# Free-molecular coagulation of coalescing oxide spheres

Oxide particles suspended in an exhaust stream collide through their thermal motion. If each collision merges two spheres into one, the number concentration $N$ falls while the particle volume fraction $\phi$ stays fixed. This page derives the rate law

$$\frac{dN}{dt}=-\frac{\alpha}{2}\,C\,\phi^{1/6}N^{11/6},\qquad C=\left(\frac{3}{4\pi}\right)^{1/6}\left(\frac{6k_BT}{\rho}\right)^{1/2},$$

and its long-time consequences: $N$ falls as $t^{-6/5}$ and the mean diameter grows as $t^{2/5}$. Here $k_B$ is Boltzmann's constant, $T$ the temperature and $\rho$ the density of the particle material. The dimensionless collision constant $\alpha$ is fixed by the shape of the size distribution.

## 1. Notation and premises

We follow a well-mixed parcel of gas, and $t$ is the age of the parcel. Let $n(v,t)\,dv$ be the number of particles per unit gas volume whose volumes lie between $v$ and $v+dv$. The moments of this distribution are

$$M_q(t)=\int_0^\infty v^q\,n(v,t)\,dv. \tag{1}$$

The number concentration is $N=M_0$, the volume fraction is $\phi=M_1$, and the mean particle volume is $\bar v=\phi/N$. A subscript 0 on $N$, $\bar v$ or a diameter marks its value at $t=0$.

The results hold under the following premises.

- **P1. Closed parcel.** The temperature $T$ and pressure $p$ are uniform and constant, so the parcel keeps its volume. Oxide formation is complete at $t=0$. Afterwards there is no nucleation, condensation, evaporation, break-up or loss to walls.
- **P2. Spheres of one material.** All particles have the same composition and the same density $\rho$. A particle of volume $v$ has mass $\rho v$ and diameter $d=(6v/\pi)^{1/3}$.
- **P3. Dilute, independent particles.** Since $\phi\ll1$, collisions are taken to be binary. The positions and velocities of two particles about to collide are uncorrelated. The particles are uncharged and exert no force on each other before contact.
- **P4. Free-molecular thermal motion.** The gas restores a Maxwell distribution of particle velocities at $T$ in a time short compared with the time between particle collisions. The mean free path of the gas, and the distance over which a particle keeps its velocity, are both long compared with the particle diameters. Two particles therefore make their final approach along straight lines.
- **P5. Sticking and coalescence.** Every contact joins the two particles. The pair becomes one sphere, with the sum of the two volumes, in a time short compared with the time to its next collision.
- **P6. Finite moments.** The moments $M_q$ are finite for $-1/2\le q\le3$.
- **P7. Self-preserving shape.** The distribution of the ratio $v/\bar v$ does not change with time.

Sections 2 to 4 use P1 to P6. Premise P7 enters in Section 5.

## 2. The collision kernel

The kernel $\beta(v,v')$ is defined so that one particle of volume $v$ collides at the rate $\beta(v,v')\,n(v',t)\,dv'$ with particles whose volumes lie in $dv'$.

**Swept volume.** Two spheres touch when their centres are $(d+d')/2$ apart. In the rest frame of one sphere, the other moves along a straight line at the relative speed $g$ (P3, P4). Contact occurs during $dt$ if its centre lies in a region of cross-section $\pi(d+d')^2/4$ and length $g\,dt$. Positions and velocities are uncorrelated, so averaging over velocities gives

$$\beta=\frac{\pi}{4}(d+d')^2\,\bar g,$$

where $\bar g$ is the mean relative speed.

**Mean relative speed.** By P4, each Cartesian velocity component of a particle of mass $\rho v$ is Gaussian, with zero mean and variance $k_BT/(\rho v)$. The difference of two independent Gaussian variables is Gaussian, and their variances add. Each component of the relative velocity therefore has the variance

$$w=\frac{k_BT}{\rho}\left(\frac1v+\frac1{v'}\right).$$

Integrating in spherical coordinates, with $\int_0^\infty g^3e^{-g^2/2w}\,dg=2w^2$, gives

$$\bar g=\frac{4\pi}{(2\pi w)^{3/2}}\int_0^\infty g^3e^{-g^2/2w}\,dg=\left(\frac{8w}{\pi}\right)^{1/2}. \tag{2}$$

**The kernel in terms of volumes.** By P2 the cross-section is $\pi\,(3/4\pi)^{2/3}\,(v^{1/3}+v'^{1/3})^2$. On multiplying it by (2), the factors that do not depend on the volumes combine as

$$\pi\left(\frac{3}{4\pi}\right)^{2/3}\left(\frac{8k_BT}{\pi\rho}\right)^{1/2}=\left(\frac{3}{4\pi}\right)^{1/6}\left(\frac{3}{4\pi}\cdot\frac{8\pi k_BT}{\rho}\right)^{1/2}=C.$$

The kernel is thus

$$\beta(v,v')=C\,K(v,v'),\qquad K(x,y)=\left(\frac1x+\frac1y\right)^{1/2}\left(x^{1/3}+y^{1/3}\right)^2. \tag{3}$$

The function $K$ is symmetric in its arguments. If both are multiplied by a factor $\lambda$, the speed factor changes by $\lambda^{-1/2}$ and the area factor by $\lambda^{2/3}$, so that

$$K(\lambda x,\lambda y)=\lambda^{1/6}K(x,y). \tag{4}$$

The kernel has the dimension of volume per time, and $C$ accordingly has the unit $\mathrm{m^{5/2}\,s^{-1}}$. Writing $1/x+1/y=(x+y)/(xy)$ and expanding the square gives a second form, which is used in Sections 3 and 7:

$$K(x,y)=(x+y)^{1/2}\left(x^{1/6}y^{-1/2}+2x^{-1/6}y^{-1/6}+x^{-1/2}y^{1/6}\right). \tag{5}$$

## 3. The population balance and its moments

By P5, a particle of volume $v$ is created when particles of volumes $v'$ and $v-v'$ meet, and it is removed when it meets any other particle. By P1 there is no other source or sink. Counting both processes gives the Smoluchowski equation,

$$\frac{\partial n(v)}{\partial t}=\frac12\int_0^v\beta(v',v-v')\,n(v')\,n(v-v')\,dv'-n(v)\int_0^\infty\beta(v,v')\,n(v')\,dv', \tag{6}$$

in which the time argument is suppressed. The factor $1/2$ is needed because the first integral meets each pair twice, once as $(v',v-v')$ and once as $(v-v',v')$.

Multiply (6) by $v^q$ and integrate over $v$. In the gain term, take the volumes of the two partners as the integration variables and call them $v$ and $v'$. The Jacobian is 1, both variables run from 0 to infinity, and the weight becomes $(v+v')^q$. In the loss term, the symmetry of $\beta$ allows $v^q$ to be replaced by $(v^q+v'^q)/2$. The result is

$$\frac{dM_q}{dt}=\frac12\int_0^\infty\!\!\int_0^\infty\beta(v,v')\left[(v+v')^q-v^q-v'^q\right]n(v)\,n(v')\,dv\,dv'. \tag{7}$$

These rearrangements require absolutely convergent integrals. Because $(x+y)^{1/2}\le x^{1/2}+y^{1/2}$, form (5) is bounded by a sum of products of powers with exponents between $-1/2$ and $2/3$. For $0\le q\le2$ the weights raise the largest exponent to at most $8/3$, so P6 ensures convergence.

For $q=1$ the bracket in (7) vanishes. Hence $d\phi/dt=0$, and the constancy of the volume fraction follows from the premises. For $q=0$ the bracket equals $-1$, which expresses the loss of one particle in each collision:

$$\frac{dN}{dt}=-\frac12\int_0^\infty\!\!\int_0^\infty\beta(v,v')\,n(v)\,n(v')\,dv\,dv'.$$

## 4. The rate law

To separate the size scale from the shape of the distribution, introduce the scaled volume $x=v/\bar v$ and define $\psi$ by

$$n(v,t)=\frac{N}{\bar v}\,\psi(x,t)=\frac{\phi}{\bar v^{2}}\,\psi(x,t). \tag{8}$$

This is a change of variables that any distribution admits, and it gives $n\,dv=N\psi\,dx$. The scaled moments are $\mu_q=\int_0^\infty x^q\psi\,dx$, so that $M_q=N\bar v^{\,q}\mu_q$. The definitions of $N$ and $\bar v$ require $\mu_0=\mu_1=1$. Thus $\psi$ is a probability density with unit mean.

For a function of two scaled volumes, write $\langle f\rangle=\iint f(x,y)\,\psi(x)\,\psi(y)\,dx\,dy$. The collision constant is defined as the pair average of the scaled kernel:

$$\alpha=\langle K\rangle=\int_0^\infty\!\!\int_0^\infty\left(\frac1x+\frac1y\right)^{1/2}\left(x^{1/3}+y^{1/3}\right)^2\psi(x)\,\psi(y)\,dx\,dy. \tag{9}$$

By (3) and (4), $\beta(\bar vx,\bar vy)=C\bar v^{1/6}K(x,y)$. Inserting this and (8) into the equation for $dN/dt$ gives $dN/dt=-(\alpha/2)\,C\bar v^{1/6}N^2$. With $\bar v=\phi/N$ it becomes

$$\boxed{\frac{dN}{dt}=-\frac{\alpha}{2}\,C\,\phi^{1/6}N^{11/6}} \tag{10}$$

The exponent is $11/6=2-1/6$. The 2 counts pairs, and the $-1/6$ arises because, at fixed $\phi$, fewer particles are larger particles with a larger kernel.

Since $\phi$ is constant, $d\bar v/dt=-(\phi/N^2)\,dN/dt$, and (10) is equivalent to

$$\frac{d\bar v}{dt}=\frac{\alpha}{2}\,C\,\phi\,\bar v^{1/6}. \tag{11}$$

Up to this point $\alpha$ may depend on time through $\psi$. At an instant when all particles have the same volume, for example, it equals $K(1,1)=4\sqrt2$, or 5.66.

## 5. The self-preserving shape

Premise P7 states that $\psi=\psi(x)$, and (9) then makes $\alpha$ a constant. For P7 to be compatible with the population balance, time must drop out of (6) when (8) is inserted. We check this by transforming each side.

On the left, $n=\phi\,\bar v^{-2}\psi(v/\bar v)$ depends on time through $\bar v$. The chain rule and (11) give

$$\frac{\partial n}{\partial t}=-\frac{\phi}{\bar v^{3}}\,\frac{d\bar v}{dt}\,(2\psi+x\psi')=-\frac{\alpha}{2}\,C\phi^2\,\bar v^{-17/6}\,(2\psi+x\psi'),$$

where $\psi'=d\psi/dx$. On the right, the two factors of $n$ supply $\phi^2\bar v^{-4}$, the kernel supplies $C\bar v^{1/6}$, and the integration element supplies $\bar v$. Their product is the same prefactor, $C\phi^2\bar v^{-17/6}$. Cancelling it leaves

$$-\frac{\alpha}{2}(2\psi+x\psi')=\frac12\int_0^xK(y,x-y)\,\psi(y)\,\psi(x-y)\,dy-\psi(x)\int_0^\infty K(x,y)\,\psi(y)\,dy. \tag{12}$$

Equation (12) contains none of $t$, $T$, $\rho$ and $\phi$. A solution with $\mu_0=\mu_1=1$ therefore generates, through (8) and (11), a solution of (6) at any temperature, density and loading allowed by the premises, with the same value of $\alpha$.

The shape also obeys a set of moment conditions. With constant $\mu_q$, differentiating $M_q=\phi\,\bar v^{\,q-1}\mu_q$ and using (11) gives

$$\frac{dM_q}{dt}=\frac{\alpha}{2}\,(q-1)\,\mu_q\,C\phi^2\,\bar v^{\,q-11/6}.$$

In scaled variables the right side of (7) is $\tfrac12C\phi^2\bar v^{\,q-11/6}\langle K\,[(x+y)^q-x^q-y^q]\rangle$. Equating the two expressions yields

$$(q-1)\,\alpha\,\mu_q=\left\langle K\,\left[(x+y)^q-x^q-y^q\right]\right\rangle. \tag{13}$$

For $q=0$ this repeats the definition (9), and for $q=1$ both sides vanish. The other orders between 0 and 2 constrain the shape, and Section 7 uses them to evaluate $\alpha$.

## 6. Time dependence

**Number concentration.** By (10), the power $N^{-5/6}$ changes at the rate

$$\frac{d}{dt}N^{-5/6}=-\frac56\,N^{-11/6}\,\frac{dN}{dt}=\frac{5}{12}\,\alpha\,C\,\phi^{1/6}. \tag{14}$$

For constant $\alpha$ the right side is constant, so $N^{-5/6}=N_0^{-5/6}+\tfrac{5}{12}\alpha C\phi^{1/6}t$. Solving for $N$ gives

$$N=N_0\left(1+\frac{t}{t_0}\right)^{-6/5},\qquad t_0=\frac{12}{5\,\alpha\,C\,\phi^{1/6}N_0^{5/6}}. \tag{15}$$

**Diameter.** Let $d_v=(6\bar v/\pi)^{1/3}$ be the diameter of the sphere of mean volume, with initial value $d_0$. Since $\bar v=\phi/N$, equation (15) gives $d_v=d_0(1+t/t_0)^{2/5}$. To remove $N_0$, multiply the expression for $N^{-5/6}$ by $(6\phi/\pi)^{5/6}$ and use $(6/\pi)^{5/6}C=(6/\pi)(3k_BT/\rho)^{1/2}$:

$$d_v^{5/2}=d_0^{5/2}+\frac{5\alpha}{2\pi}\left(\frac{3k_BT}{\rho}\right)^{1/2}\phi\,t. \tag{16}$$

A particle of scaled volume $x$ has diameter $d_vx^{1/3}$. The number-mean diameter is therefore $\bar d=\mu_{1/3}\,d_v$. Under P7 the factor $\mu_{1/3}$ is constant, so the two diameters follow the same power law.

**Long times.** For $t\gg t_0$ the initial terms drop out:

$$\boxed{N\simeq\left(\frac{5}{12}\,\alpha C\right)^{-6/5}\phi^{-1/5}\,t^{-6/5},\qquad \bar d\simeq\mu_{1/3}\left(\frac{5\alpha}{2\pi}\right)^{2/5}\left(\frac{3k_BT}{\rho}\right)^{1/5}(\phi\,t)^{2/5}} \tag{17}$$

Neither expression contains the initial size. The full solutions differ from them by the factors $(1+t_0/t)^{-6/5}$ for $N$ and $(1+t_0/t)^{2/5}$ for $\bar d$.

**Time between collisions.** Each collision involves two particles and lowers their number by one. The mean collision frequency of a particle is therefore $-(2/N)\,dN/dt$. By (15) its inverse is

$$t_c=\frac{5}{12}\,(t+t_0). \tag{18}$$

This is the time against which velocity relaxation (P4) and coalescence (P5) must be fast.

**Dilution.** Suppose the aerosol is diluted by a factor $D$ at $t=0$, at unchanged $T$ and $p$. Both $\phi$ and $N_0$ are divided by $D$, so (15) multiplies $t_0$ by $D$. At a given age $t\gg Dt_0$, equation (17) shows that the diameter is multiplied by $D^{-2/5}$ and the number concentration by $D^{1/5}$. The diluted gas then holds more particles per unit volume, because the mean particle volume has been reduced by $D^{6/5}$ and the total particle volume by $D$.

**The exponents without P7.** Equation (14) also holds when $\alpha$ varies with time. Its integral then contains $\int_0^t\alpha\,dt'$ in place of $\alpha t$. If $\alpha$ stays between two positive constants, $Nt^{6/5}$ and $d_vt^{-2/5}$ stay between positive constants at long times. If $\alpha$ and $\mu_{1/3}$ tend to positive limits, (17) holds with those limits.

## 7. Evaluating the collision constant

To obtain a number for $\alpha$ we add a closure assumption. The shape is taken from the one-parameter family of gamma distributions, and the parameter is fixed by imposing (13) at one order $q$. The family and its moments are

$$\psi(x)=\frac{a^a}{\Gamma(a)}\,x^{a-1}e^{-ax},\qquad \mu_q=\frac{\Gamma(a+q)}{a^q\,\Gamma(a)}. \tag{19}$$

Every member has $\mu_0=\mu_1=1$, and P6 is met for $a>1/2$.

The pair averages follow from the substitution $x=sz$, $y=s(1-z)$, for which $dx\,dy=s\,ds\,dz$. The double integral separates into a gamma integral and a beta integral:

$$\langle(x+y)^rx^by^c\rangle=\frac{a^{2a}}{\Gamma(a)^2}\int_0^\infty s^{2a+r+b+c-1}e^{-as}\,ds\int_0^1z^{a+b-1}(1-z)^{a+c-1}\,dz$$

$$=\frac{\Gamma(2a+r+b+c)\,\Gamma(a+b)\,\Gamma(a+c)}{a^{r+b+c}\,\Gamma(a)^2\,\Gamma(2a+b+c)}.$$

Define $L(r,b)=\langle K\,(x+y)^rx^b\rangle$. In each of the three terms of (5), the exponents of $x$ and $y$ add up to $-1/3$, so the three averages share a prefactor:

$$L(r,b)=\frac{\Gamma(2a+\frac16+r+b)}{a^{1/6+r+b}\,\Gamma(a)^2\,\Gamma(2a-\frac13+b)}\;G(b), \tag{20}$$

$$G(b)=\Gamma(a+b+\tfrac16)\,\Gamma(a-\tfrac12)+2\,\Gamma(a+b-\tfrac16)\,\Gamma(a-\tfrac16)+\Gamma(a+b-\tfrac12)\,\Gamma(a+\tfrac16).$$

Setting $r=b=0$ gives the collision constant,

$$\alpha=\frac{2\,\Gamma(2a+\frac16)\left[\Gamma(a+\frac16)\,\Gamma(a-\frac12)+\Gamma(a-\frac16)^2\right]}{a^{1/6}\,\Gamma(a)^2\,\Gamma(2a-\frac13)}. \tag{21}$$

By symmetry $\langle Ky^q\rangle=\langle Kx^q\rangle$, so condition (13) becomes one equation for $a$:

$$(q-1)\,\alpha\,\mu_q=L(q,0)-2L(0,q). \tag{22}$$

The table lists its numerical root between $a=1$ and $a=2$ for three choices of $q$.

| Order $q$ | Quantity whose balance is imposed | $a$ | $\alpha$ | $\mu_{1/3}$ |
|---|---|---|---|---|
| 1/3 | sum of diameters | 1.26 | 6.52 | 0.914 |
| 2/3 | total surface area | 1.19 | 6.62 | 0.909 |
| 2 | sum of squared volumes | 1.03 | 6.91 | 0.896 |

The shape found at $q=1/3$ does not meet the condition at $q=2$, where the right side of (22) is 1.13 times the left. It is therefore not a solution of (12), and the tabulated values of $\alpha$ belong to the closure. The largest exceeds the smallest by 6.0 %. Because $d_v\propto\alpha^{2/5}$ at long times, this spread changes $d_v$ by 2.3 %. The exponents in (17) do not depend on the closure.

The illustration uses the row $q=1/3$, since that order is the balance for the mean diameter.

## 8. Illustration: phosphorus-doped silica from silane and phosphine

**Conditions.** A nitrogen-diluted exhaust containing silane and phosphine is oxidised and then flows through a hot zone at 1600 K and 100 kPa, with a residence time of 50 ms. In plug flow each parcel has this age at the outlet. The feed supplies $y_{\mathrm{Si}}$ = 100 ppm of silane and $y_{\mathrm P}$ = 10 ppm of phosphine, counted per molecule of the reacted gas.

**Model.** We assume that the reactions

$$\mathrm{SiH_4+2\,O_2\to SiO_2+2\,H_2O},\qquad \mathrm{2\,PH_3+4\,O_2\to P_2O_5+3\,H_2O}$$

are complete at $t=0$ and that both oxides go entirely into particles of one composition. The particles have an assumed density $\rho$ = 2200 kg/m³ and an assumed initial diameter $d_0$ = 2 nm. They are taken to coalesce on contact (P5) and to have the self-preserving shape from the start (P7). The numbers below are results for this model system.

**Volume fraction.** The ideal-gas law gives $n_g=p/(k_BT)$ = 4.53 × 10¹⁸ molecules per cm³. The formula masses are 60.08 amu for SiO₂ and 141.94 amu for P₂O₅. Each phosphine molecule yields half a formula unit of its oxide, so

$$\phi=\frac{n_g}{\rho}\left(y_{\mathrm{Si}}\,m_{\mathrm{SiO_2}}+\tfrac12\,y_{\mathrm P}\,m_{\mathrm{P_2O_5}}\right). \tag{23}$$

The oxide loading is $\rho\phi$ = 50.5 mg per m³ of hot gas, of which 10.6 % by mass is P₂O₅. The volume fraction is $\phi$ = 2.30 × 10⁻⁸, which meets the diluteness condition of P3. In this model the dopant affects coagulation through $\phi$ and $\rho$, the two material quantities in (10).

**Evolution.** Equation (3) has the prefactor $C$ = 6.11 × 10⁻¹² $\mathrm{m^{5/2}\,s^{-1}}$. The initial concentration is $N_0=6\phi/(\pi d_0^3)$ = 5.48 × 10¹² cm⁻³. With $\alpha$ = 6.52, equation (15) gives $t_0$ = 0.274 ms. Equations (15), (16) and (18) then give the following history.

| $t$ (ms) | $N$ (cm⁻³) | $d_v$ (nm) | $\bar d$ (nm) | $t_c$ (ms) |
|---|---|---|---|---|
| 0 | 5.48 × 10¹² | 2 | 1.83 | 0.114 |
| 0.5 | 1.57 × 10¹² | 3.03 | 2.77 | 0.322 |
| 5 | 1.57 × 10¹¹ | 6.53 | 5.97 | 2.20 |
| 50 | 1.05 × 10¹⁰ | 16.1 | 14.7 | 20.9 |

At the outlet $t/t_0$ = 183. The long-time forms (17) give $N$ = 1.06 × 10¹⁰ cm⁻³ and $\bar d$ = 14.7 nm, both within 1 % of the last row. Premise P5 requires the coalescence time at each size to be short compared with the corresponding entry in the last column.

**Check of P4.** Treat the gas as hard-sphere nitrogen with molecular mass $m_g$ = 28.01 amu and an assumed collision diameter $d_g$ = 0.4 nm. Its mean free path is $\lambda_g=1/(\sqrt2\,\pi d_g^2n_g)$ = 311 nm, and its mean molecular speed is $\bar c_g=(8k_BT/\pi m_g)^{1/2}$.

For a slowly moving sphere with $d\ll\lambda_g$ that re-emits molecules diffusely at the gas temperature, Epstein's drag law gives the friction coefficient $(\pi/3)(1+\pi/8)\,d^2n_gm_g\bar c_g$. Dividing the particle mass by this coefficient gives the velocity relaxation time $\tau$. Multiplying $\tau$ by the mean thermal speed of the particle gives the distance $\ell$ over which it keeps its velocity:

$$\tau=\frac{\rho\,d}{2(1+\pi/8)\,n_gm_g\bar c_g},\qquad \ell=\tau\left(\frac{8k_BT}{\pi\rho v}\right)^{1/2}.$$

The ratios $\lambda_g/d\propto d^{-1}$ and $\ell/d\propto d^{-3/2}$ fall as the particles grow, so they are smallest at the outlet. For $d=d_v$ they are 19.3 and 11.7 there, both above 10. The ratio $\tau/t_c\propto d_v^{-3/2}$ is largest at the inlet, where it is 6.0 × 10⁻⁵. A particle of mean volume thus meets the inequalities of P4 throughout the hot zone.

**Effect of dilution.** Diluting the same aerosol at the inlet by $D$ = 10, at unchanged temperature, pressure and residence time, raises $t_0$ to 2.74 ms. By (15) and (16), the mean diameter at the outlet falls from 14.7 nm to 5.97 nm, while the number concentration at the outlet rises from 1.05 × 10¹⁰ cm⁻³ to 1.57 × 10¹⁰ cm⁻³.

The diluted aerosol starts with fewer particles but loses them more slowly, so the two curves of $N$ against age cross at 5.0 ms. The figure shows the full solution (15) and the long-time form (17), undiluted and diluted by $D$ = 10, at $T$ = 1600 K, $d_0$ = 2 nm and $\alpha$ = 6.52. Each full solution approaches its $t^{-6/5}$ line once the age is well past its own $t_0$, and the line of the diluted aerosol lies higher by the factor $D^{1/5}$ = 1.58.

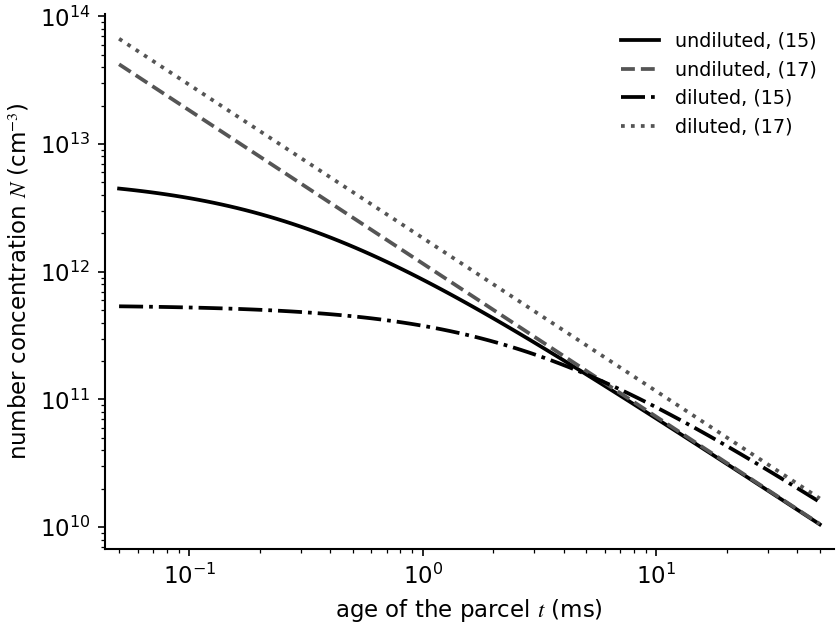

